# In-plane elastic isotropy of (111) cubic plates

## Statement

A plate of a linearly elastic cubic crystal has its faces normal to [111] and is in plane stress: the stress has no component on planes parallel to the faces. Its in-plane strains then follow the law of an isotropic sheet, with Young's modulus and in-plane Poisson ratio

$$E=\frac{4}{2s_{11}+2s_{12}+s_{44}},\qquad \nu=-\frac{2s_{11}+10s_{12}-s_{44}}{3\,(2s_{11}+2s_{12}+s_{44})}$$

for every in-plane direction. The shear modulus and the biaxial modulus are

$$G=\frac{E}{2(1+\nu)}=\frac{3}{2(s_{11}-s_{12}+s_{44})},\qquad M=\frac{E}{1-\nu}=\frac{6}{4s_{11}+8s_{12}+s_{44}} .$$

## Premises and conventions

The compliances $s_{11},s_{12},s_{44}$ refer to the cube axes, numbered $p=1,2,3$, and to engineering shear strain, so that $2\varepsilon_{23}=s_{44}\sigma_{23}$. The Poisson ratio $\nu$ is minus the transverse in-plane strain divided by the axial strain under uniaxial in-plane stress.

Hooke's law of a cubic crystal is

$$\varepsilon_{pp}=s_{11}\sigma_{pp}+s_{12}\sum_{q\neq p}\sigma_{qq},\qquad \varepsilon_{pq}=\tfrac12 s_{44}\sigma_{pq}\quad(p\neq q),$$

without summation over repeated indexes. With

$$A=s_{11}-s_{12}-\tfrac12 s_{44}$$

both parts combine into

$$\varepsilon_{pq}=s_{12}\,(\operatorname{tr}\sigma)\,\delta_{pq}+\tfrac12 s_{44}\,\sigma_{pq}+A\,\sigma_{pp}\,\delta_{pq}. \tag{1}$$

For $p=q$ the coefficient of $\sigma_{pp}$ is $s_{12}+\tfrac12s_{44}+A=s_{11}$, as required. The first two terms of (1) have the same form in every orthonormal frame. Direction dependence can enter through the term with $A$.

Elastic stability requires $s_{44}>0$, $s_{11}-s_{12}>0$ and $s_{11}+2s_{12}>0$. Since

$$s_{11}+s_{12}=\tfrac23(s_{11}+2s_{12})+\tfrac13(s_{11}-s_{12})>0,$$

the denominator of $E$ is positive. Those of $G$ and $M$ are positive by the same three conditions.

## Proof

**Step 1: directions in the plane.** Let $\theta$ be the angle from $[2\bar1\bar1]$ towards $[01\bar1]$, and let $\theta_p=\theta-2\pi(p-1)/3$. Define vectors with components

$$n_p=\sqrt{\tfrac23}\,\cos\theta_p,\qquad m_p=-\sqrt{\tfrac23}\,\sin\theta_p,\qquad t_p=\tfrac1{\sqrt3}.$$

The three angles are equally spaced around the circle, so $\sum_p\cos\theta_p=\sum_p\sin\theta_p=0$. Both $n$ and $m$ are therefore normal to $t$, the unit vector along [111]. The sums of $\cos2\theta_p$ and $\sin2\theta_p$ vanish as well, because the doubled angles are again equally spaced. Hence $\sum_p n_p^2=\sum_p m_p^2=1$ and $\sum_p n_pm_p=0$. As $\theta$ varies, $n$ runs through all in-plane directions.

**Step 2: fourth-order sums.** The angles $4\theta_p$ are also equally spaced modulo $2\pi$, so their cosines and sines sum to zero. The identities

$$\cos^4x=\tfrac18(3+4\cos2x+\cos4x),\quad \cos^2x\,\sin^2x=\tfrac18(1-\cos4x),\quad \cos^3x\,\sin x=\tfrac18(2\sin2x+\sin4x)$$

then give

$$\sum_p n_p^4=\frac49\cdot\frac98=\frac12,\qquad \sum_p n_p^2m_p^2=\frac49\cdot\frac38=\frac16,\qquad \sum_p n_p^3m_p=0. \tag{2}$$

Replacing $\theta$ by $\theta+\pi/2$ turns $n$ into $m$ and $m$ into $-n$. Therefore $\sum_p m_p^4=\tfrac12$ and $\sum_p n_pm_p^3=0$.

**Step 3: strains.** The general plane stress has normal components $\sigma_n,\sigma_m$ and shear component $\tau$:

$$\sigma_{pq}=\sigma_n n_pn_q+\sigma_m m_pm_q+\tau(n_pm_q+m_pn_q).$$

Its trace is $\sigma_n+\sigma_m$, and its diagonal components are $\sigma_{pp}=\sigma_nn_p^2+\sigma_mm_p^2+2\tau n_pm_p$. Contracting (1) with $n_pn_q$ and using (2) gives

$$\varepsilon_n=s_{12}(\sigma_n+\sigma_m)+\tfrac12s_{44}\sigma_n+A\left(\tfrac12\sigma_n+\tfrac16\sigma_m\right).$$

Insertion of $A$ yields

$$\varepsilon_n=a\,\sigma_n+b\,\sigma_m,\qquad a=\frac{2s_{11}+2s_{12}+s_{44}}4,\qquad b=\frac{2s_{11}+10s_{12}-s_{44}}{12}. \tag{3}$$

Contraction with $m_pm_q$ gives $\varepsilon_m=b\,\sigma_n+a\,\sigma_m$ in the same way. Contraction with $n_pm_q$ leaves the shear stress alone:

$$2\varepsilon_{nm}=\left(s_{44}+\tfrac23A\cdot1\right)\tau=\tfrac23(s_{11}-s_{12}+s_{44})\,\tau. \tag{4}$$

**Step 4: moduli.** None of the coefficients in (3) and (4) contains $\theta$. For $\sigma_m=\tau=0$ they give $E=\sigma_n/\varepsilon_n=1/a$ and $\nu=-\varepsilon_m/\varepsilon_n=-b/a$, which are the stated formulas. Equation (4) gives $1/G=\tfrac23(s_{11}-s_{12}+s_{44})=2(a-b)=2(1+\nu)/E$, the isotropic relation. For equal normal stresses $\sigma_n=\sigma_m=\sigma$, the strain is $(a+b)\sigma$ in every in-plane direction, so

$$M=\frac1{a+b}=\frac{6}{4s_{11}+8s_{12}+s_{44}}.\qquad\blacksquare$$

**Scope of the isotropy.** The result concerns in-plane strains. Under uniaxial stress $\sigma_n$, contraction of (1) with $n_pt_q$ gives a thickness shear

$$\varepsilon_{nt}=\frac{A}{\sqrt3}\,\sigma_n\sum_pn_p^3=\frac{A\cos3\theta}{3\sqrt2}\,\sigma_n,$$

because $\cos^3x=\tfrac14(3\cos x+\cos3x)$. For $A\neq0$ this out-of-plane strain depends on direction.

## Illustration: 3C silicon carbide film on (111) silicon

The stress in a film is to be found from the curvature of its silicon substrate. The (111) plane of the film is parallel to the substrate faces. A mismatch strain equal in all in-plane directions therefore produces an equibiaxial film stress $\sigma_f$, by the result applied to the film.

**Substrate moduli.** The compiled values for silicon (Oses 2018, temperature not stated) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. Equal normal stresses along the cube axes, opposite normal stresses along two of them, and pure shear give in turn

$$s_{11}+2s_{12}=\frac1{C_{11}+2C_{12}},\qquad s_{11}-s_{12}=\frac1{C_{11}-C_{12}},\qquad s_{44}=\frac1{C_{44}}.$$

Solving the first two relations for $s_{11}$ and $s_{12}$ gives the following values.

| Quantity | Value |
|---|---|
| $s_{11}$ | 0.007691 GPa⁻¹ |
| $s_{12}$ | −0.002142 GPa⁻¹ |
| $s_{44}$ | 0.01258 GPa⁻¹ |
| $E$ in (111) | 169.0 GPa |
| $\nu$ in (111) | 0.262 |
| $G$ in (111) | 66.9 GPa |
| $M$ in (111) | 229.0 GPa |

Along a cube axis, which lies outside the (111) plane, Young's modulus is $1/s_{11}=$ 130.0 GPa. This is smaller than $E$ in (111), so the in-plane isotropy here belongs to an anisotropic crystal.

The plot below shows Young's modulus of silicon, for the compliances in the table, against the direction of uniaxial stress; the angle is measured from $[2\bar1\bar1]$ in the (111) plane and from [100] in the (001) plane. In (111) the modulus is constant, whereas in (001) it rises from 130.0 GPa along the cube axes to 169.0 GPa midway between them.

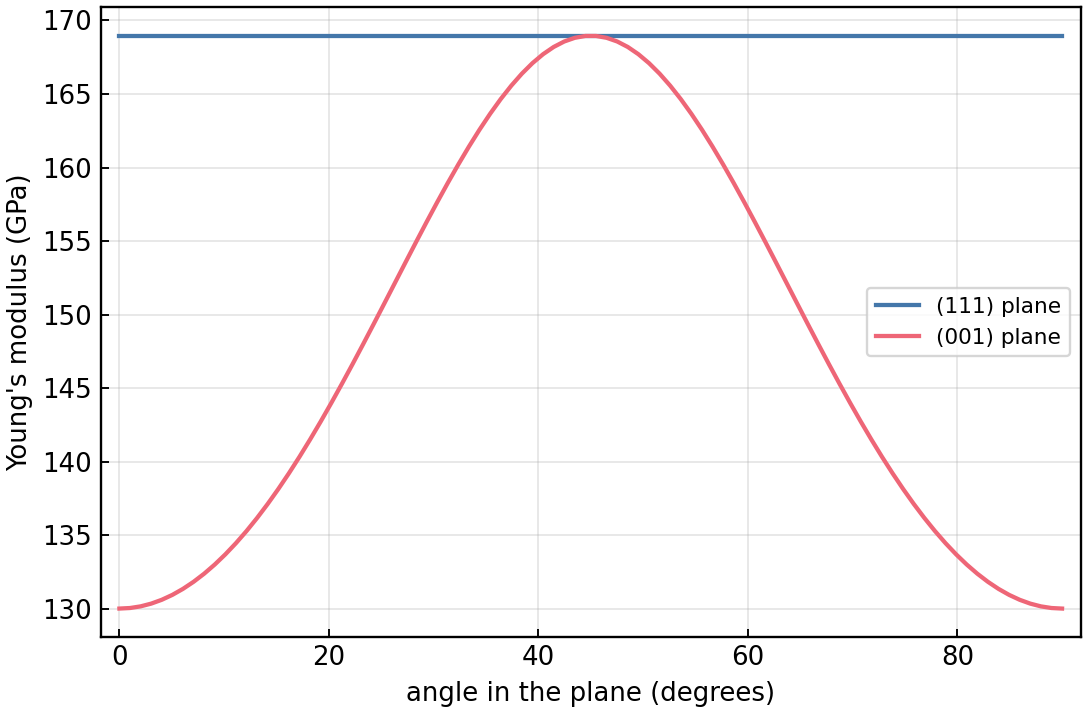

**Moment balance.** The substrate has thickness $h_s$ and was flat before growth. The film has thickness $h_f$, and its stress is taken as uniform through the thickness. No external forces or moments act. Let $z$ run from the substrate midplane towards the film, and let the curvature $\kappa=1/R$ be positive when the film side is concave. The substrate strain is taken as $\varepsilon_0-\kappa z$ in every in-plane direction, so its stress is $M(\varepsilon_0-\kappa z)$. Zero total moment about the midplane requires

$$\int_{h_s/2}^{h_s/2+h_f}\sigma_f\,z\,dz+\int_{-h_s/2}^{h_s/2}M(\varepsilon_0-\kappa z)\,z\,dz=0.$$

The first integral is $\sigma_fh_f(h_s+h_f)/2$. In the second, the $\varepsilon_0$ term vanishes by symmetry and the rest is $-M\kappa h_s^3/12$. Hence

$$\sigma_f=\frac{M\,h_s^3}{6\,h_f\,(h_s+h_f)\,R}.$$

The film's elastic constants do not enter this equation.

**Result.** Let the exercise specify $h_s=$ 500 µm, $h_f=$ 1 µm and a radius $R=$ 20 m, concave on the film side. The film stress is then

$\sigma_f=$ **476 MPa**, tensile.

Because $M$ is the same for every in-plane direction, this conversion from curvature to stress needs no information about the azimuth of the wafer.